# Partial and full depletion of an SOI film: where the boundaries lie

I want to know when a uniformly doped p-type silicon film between two oxides keeps a neutral body, and when the gates remove it. My plan is to find one inequality between the film thickness and two depletion widths, and then to let the gate biases run over their whole static range.

## Premises and conventions

The film occupies $0<x<t_{si}$. The front gate oxide lies at $x=0$ and the buried oxide at $x=t_{si}$. I assume the following.

1. The problem is one-dimensional: nothing varies along the channel.
2. The acceptor density $N_A$ is uniform and fully ionised, with $N_A\gg n_i$. Boltzmann statistics hold.
3. Source and drain are grounded n-type regions, the oxides carry no current, and the biases are static. The film is then in equilibrium with a single Fermi level, and source and drain supply any electrons an inversion layer needs.
4. The potential $\psi(x)$ is counted from the value at which the hole density equals $N_A$. A neutral body therefore has $\psi=0$, and positive $\psi$ repels holes.
5. Depletion approximation: the charge density is $-qN_A$ where $\psi>0$ and zero where $\psi=0$. Inside the film $\psi\ge 0$.
6. Accumulation and inversion charges are sheets of zero thickness at the interfaces. An accumulation sheet holds its surface at $\psi=0$, and an inversion sheet holds it at the threshold value derived next. Between these values there is no sheet charge.

"Fully depleted" means $\psi>0$ everywhere in the interior of the film. A sheet at an interface does not count as a neutral body.

## The largest surface potential

With $v_t=k_BT/q$, the Boltzmann factors give

$$p=N_A e^{-\psi/v_t},\qquad n=\frac{n_i^2}{N_A}e^{\psi/v_t}.$$

I define threshold at a surface by $n=N_A$ there. Solving for the potential gives

$$\psi_{th}=2\phi_F,\qquad \phi_F=v_t\ln\frac{N_A}{n_i}.$$

By premise 6, the front and back surface potentials then obey

$$0\le\psi_f\le2\phi_F,\qquad 0\le\psi_b\le2\phi_F \tag{1}$$

for all static gate biases.

## Depletion width at one surface

Where the film is depleted, Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN_A}{\varepsilon_{si}}=2a,\qquad a\equiv\frac{qN_A}{2\varepsilon_{si}}.$$

Suppose a neutral body begins at $x=w$. There $\psi=0$, and the field vanishes as well, because the field is continuous and the body has constant potential. Integrating twice from this edge towards the front surface gives

$$\psi(x)=a(w-x)^2,\qquad \psi_f=a w^2 .$$

This suggests a width for each surface potential:

$$w_f=\sqrt{\psi_f/a},\qquad w_b=\sqrt{\psi_b/a}. \tag{2}$$

I use these as definitions even when no neutral body exists; they are then just the surface potentials expressed as lengths. By (1), each lies between zero and

$$x_{dmax}=\sqrt{\frac{2\phi_F}{a}}=\sqrt{\frac{4\varepsilon_{si}\phi_F}{qN_A}}. \tag{3}$$

## When the two depletion regions meet

It is tempting to say at once that the film is fully depleted when $w_f+w_b>t_{si}$. But the widths in (2) came from a film that has a neutral body, so I check the claim with the potential of a film that has none.

If the whole film is depleted, Poisson's equation and the two surface potentials fix

$$\psi(x)=a\left[\left(1-\frac{x}{t_{si}}\right)w_f^2+\frac{x}{t_{si}}w_b^2-x(t_{si}-x)\right]. \tag{4}$$

Its second derivative is $2a$, and its end values are $aw_f^2$ and $aw_b^2$. With $s=x/t_{si}$, completing the square gives

$$\frac{\psi}{a}=\big[(1-s)w_f-s\,w_b\big]^2+s(1-s)\big[(w_f+w_b)^2-t_{si}^2\big]. \tag{5}$$

**Case $t_{si}<w_f+w_b$.** For $0<s<1$ the first term in (5) is nonnegative and the second is positive. Hence $\psi>0$ throughout the interior, and the fully depleted solution is consistent.

No neutral body can exist in this case. If one did, integration from its two edges would give depletion regions of widths $w_f$ and $w_b$, which do not fit into the film.

**Case $t_{si}>w_f+w_b$.** Now I test (4) at $x=w_f$, which lies inside the film when $w_f>0$:

$$\psi(w_f)=-\frac{a\,w_f}{t_{si}}\left[(t_{si}-w_f)^2-w_b^2\right]<0. \tag{6}$$

The sign follows from $t_{si}-w_f>w_b$. If $w_f=0$ and $w_b>0$, the mirror-image argument applies at $x=t_{si}-w_b$. If both widths vanish, (4) is $-ax(t_{si}-x)$, again negative inside. A negative potential contradicts premise 5, so the film cannot be fully depleted and $\psi$ must vanish somewhere in the interior.

What does the film look like then? At an interior zero, $\psi$ has a minimum, so its slope is zero there. Integrating from the first zero to the front surface puts that zero at $x=w_f$; integrating from the last zero to the back surface puts it at $x=t_{si}-w_b$. If a surface itself has $\psi=0$, the corresponding edge is the surface. Since $d^2\psi/dx^2\ge0$, the potential is convex. A convex, nonnegative function that vanishes at two points vanishes between them. The neutral body therefore has thickness

$$t_n=t_{si}-w_f-w_b. \tag{7}$$

At equality the two edges touch and $t_n=0$. The test I wanted is now established:

$$\text{a neutral body exists}\iff t_{si}>w_f+w_b. \tag{8}$$

## Letting the biases run

**Thick film, $t_{si}>2x_{dmax}$.** Both widths are at most $x_{dmax}$, so (7) gives

$$t_n\ge t_{si}-2x_{dmax}>0 .$$

A neutral body survives every static combination of gate biases. The film is partially depleted.

**Thin film, $t_{si}<x_{dmax}$.** At front threshold $w_f=x_{dmax}$. Then $w_f+w_b\ge x_{dmax}>t_{si}$ for every allowed $w_b$, including $w_b=0$ at an accumulated back surface. The front gate alone depletes the film by the time it reaches threshold. With the back surface held at $\psi_b=0$, the neutral body vanishes at $w_f=t_{si}$, or

$$\psi_f=a t_{si}^2=2\phi_F\left(\frac{t_{si}}{x_{dmax}}\right)^2<2\phi_F,$$

which is below threshold.

**Intermediate film, $x_{dmax}<t_{si}<2x_{dmax}$.** I hold the front surface at threshold, readjusting the front gate as needed. By (8), the neutral body disappears when $w_b$ passes

$$w_b^*=t_{si}-x_{dmax},\qquad 0<w_b^*<x_{dmax}. \tag{9}$$

The required back-surface potential lies strictly between accumulation and inversion. To show that the back bias really decides, I must connect $w_b$ to that bias.

## The critical back bias

I treat the substrate under the buried oxide as an equipotential electrode. Let $C_b$ be the buried-oxide capacitance per area and $V_B'$ the back-gate voltage minus its flat-band voltage, which absorbs the work-function difference and fixed oxide charge. Gauss's law at the back interface, with sheet charge $Q_b$, gives

$$V_B'=\psi_b+\frac{\varepsilon_{si}\psi'(t_{si})-Q_b}{C_b}. \tag{10}$$

I follow this relation from accumulation to inversion, with $w_f=x_{dmax}$ throughout.

- In accumulation, $\psi_b=0$, the neutral body reaches the back interface and $\psi'(t_{si})=0$. With $Q_b\ge0$, this covers $V_B'\le0$.
- While a neutral body remains and the back is depleted, $Q_b=0$ and $\psi'(t_{si})=2aw_b$. Hence $V_B'=aw_b^2+qN_Aw_b/C_b$, which rises with $w_b$.
- Once the film is fully depleted, (4) gives
$$\psi'(t_{si})=\frac{\psi_b-2\phi_F}{t_{si}}+a t_{si}.$$
With $Q_b=0$, $V_B'$ rises with $\psi_b$ at the slope $1+\varepsilon_{si}/(t_{si}C_b)$.
- In back inversion, $\psi_b=2\phi_F$ and $Q_b\le0$. A more negative sheet charge raises $V_B'$ further.

The second and third branches meet without a jump: at $t_{si}=x_{dmax}+w_b$ the slope in the third becomes $a(w_b-x_{dmax})+a(w_b+x_{dmax})=2aw_b$. The whole path is therefore monotonic, and it crosses from partial to full depletion once, at

$$V_B'^*=\frac{qN_A}{2\varepsilon_{si}}(t_{si}-x_{dmax})^2+\frac{qN_A(t_{si}-x_{dmax})}{C_b}. \tag{11}$$

For $V_B'<V_B'^*$ the film at front threshold has a neutral body; for $V_B'>V_B'^*$ it has none. This settles the intermediate case.

## The same boundaries as doping densities

For a given thickness I can ask which dopings separate the three cases. Let $m=1$ denote $t_{si}=x_{dmax}$ and $m=2$ denote $t_{si}=2x_{dmax}$. Squaring $t_{si}=m\,x_{dmax}$ and inserting (3) gives

$$N_m=\frac{4m^2\varepsilon_{si}v_t}{q\,t_{si}^2}\ln\frac{N_m}{n_i}. \tag{12}$$

The unknown also sits in the logarithm, so I need to know which root is meant. With $u=\ln(N_m/n_i)$,

$$u=\ln(B_m u),\qquad B_m=\frac{4m^2\varepsilon_{si}v_t}{q\,n_i t_{si}^2}. \tag{13}$$

Let $B_m>e$. A root with $u>1$ satisfies $u=\ln B_m+\ln u>\ln B_m$. On $u\ge\ln B_m$ the map $u\mapsto\ln(B_mu)$ stays in that interval, and its derivative $1/u$ is at most $1/\ln B_m<1$. By the contraction theorem there is one root with $u>1$, and repeated insertion from any starting value in the interval converges to it. A root with $u<1$ would mean $N_m<e\,n_i$, which violates $N_A\gg n_i$, so I discard it.

The direction of the inequality also needs a check, since $\phi_F$ grows with doping. With $y=N_A/n_i$, (3) says $x_{dmax}^2\propto(\ln y)/y$, and

$$\frac{d}{dy}\frac{\ln y}{y}=\frac{1-\ln y}{y^2}<0\qquad(y>e).$$

Thus $x_{dmax}$ falls with doping in the range used. At fixed thickness, $N_1<N_2$, and the cases become:

| Doping | Thickness | State at front threshold |
|---|---|---|
| $N_A<N_1$ | $t_{si}<x_{dmax}$ | fully depleted for every back bias |
| $N_1<N_A<N_2$ | $x_{dmax}<t_{si}<2x_{dmax}$ | decided by the back bias |
| $N_A>N_2$ | $t_{si}>2x_{dmax}$ | partially depleted for every back bias |

In the last row the neutral body also survives at every other static front bias.

## Numerical illustration

I take a SIMOX film with $t_{si}=$ 150 nm and $N_A=$ 5 × 10¹⁷ cm$^{-3}$ at 300 K. For the model I assume a relative permittivity of 12 and an intrinsic density $n_i=$ 10¹⁰ cm$^{-3}$. The results below belong to this model film.

The thermal voltage is 25.9 mV, so $\phi_F=$ 0.458 V and the threshold surface potential is 0.917 V. Equation (3) gives

$x_{dmax}=$ 49.3 nm, and $2x_{dmax}=$ 98.6 nm.

The film is thicker than $2x_{dmax}$. Even with both surfaces inverted, a neutral body of thickness 51.4 nm remains. With the front at threshold and the back accumulated, its thickness is 101 nm.

I can also see the contradiction that rules out full depletion. With both surfaces at $2\phi_F$, (4) would give the midplane potential

$$\psi(t_{si}/2)=2\phi_F-\frac{qN_At_{si}^2}{8\varepsilon_{si}},$$

which is −1.20 V. It is negative, so premise 5 forbids this solution.

For the doping boundaries, (13) has $B_1=$ 3.05 × 10⁵ and $B_2=$ 1.22 × 10⁶, both above $e$. The roots give

$N_1=$ 4.68 × 10¹⁶ cm$^{-3}$ and $N_2=$ 2.05 × 10¹⁷ cm$^{-3}$.

The film's doping exceeds $N_2$, in agreement with the thickness comparison. Under the stated premises, this model film is partially depleted at all static gate biases.

The model film lies above both curves, in the region where a neutral body survives every static bias; between the curves the back bias decides at front threshold, and below the lower one the film is then always fully depleted. The curves are $x_{dmax}$ and $2x_{dmax}$ from (3) against doping, with the temperature held at 300 K, the relative permittivity at 12 and $n_i$ at 10¹⁰ cm$^{-3}$. The horizontal line at $t_{si}=$ 150 nm meets them at $N_1$ and $N_2$.

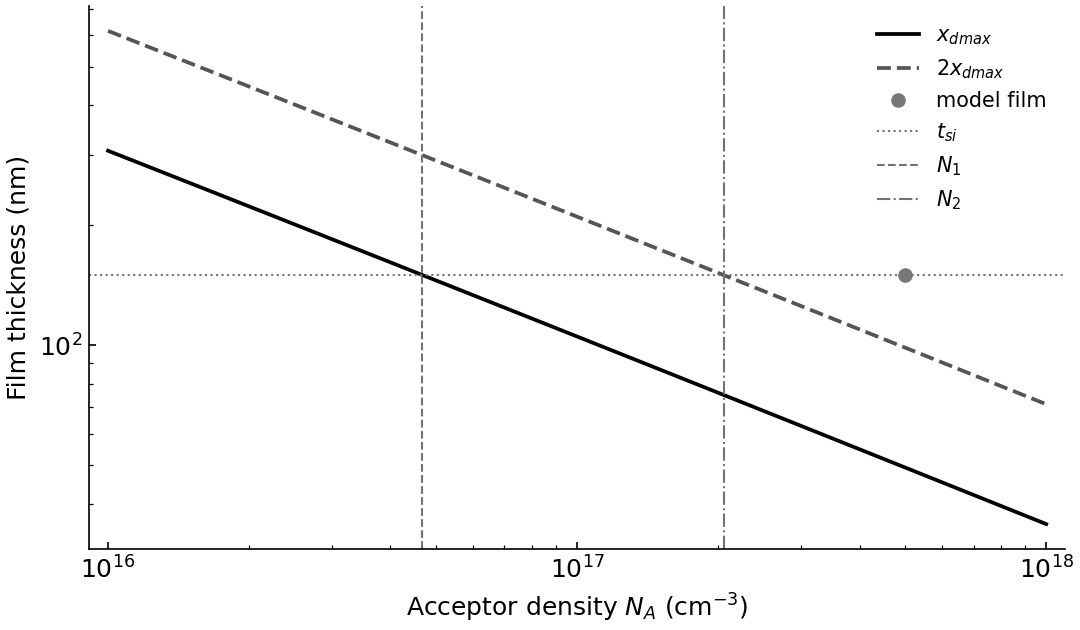

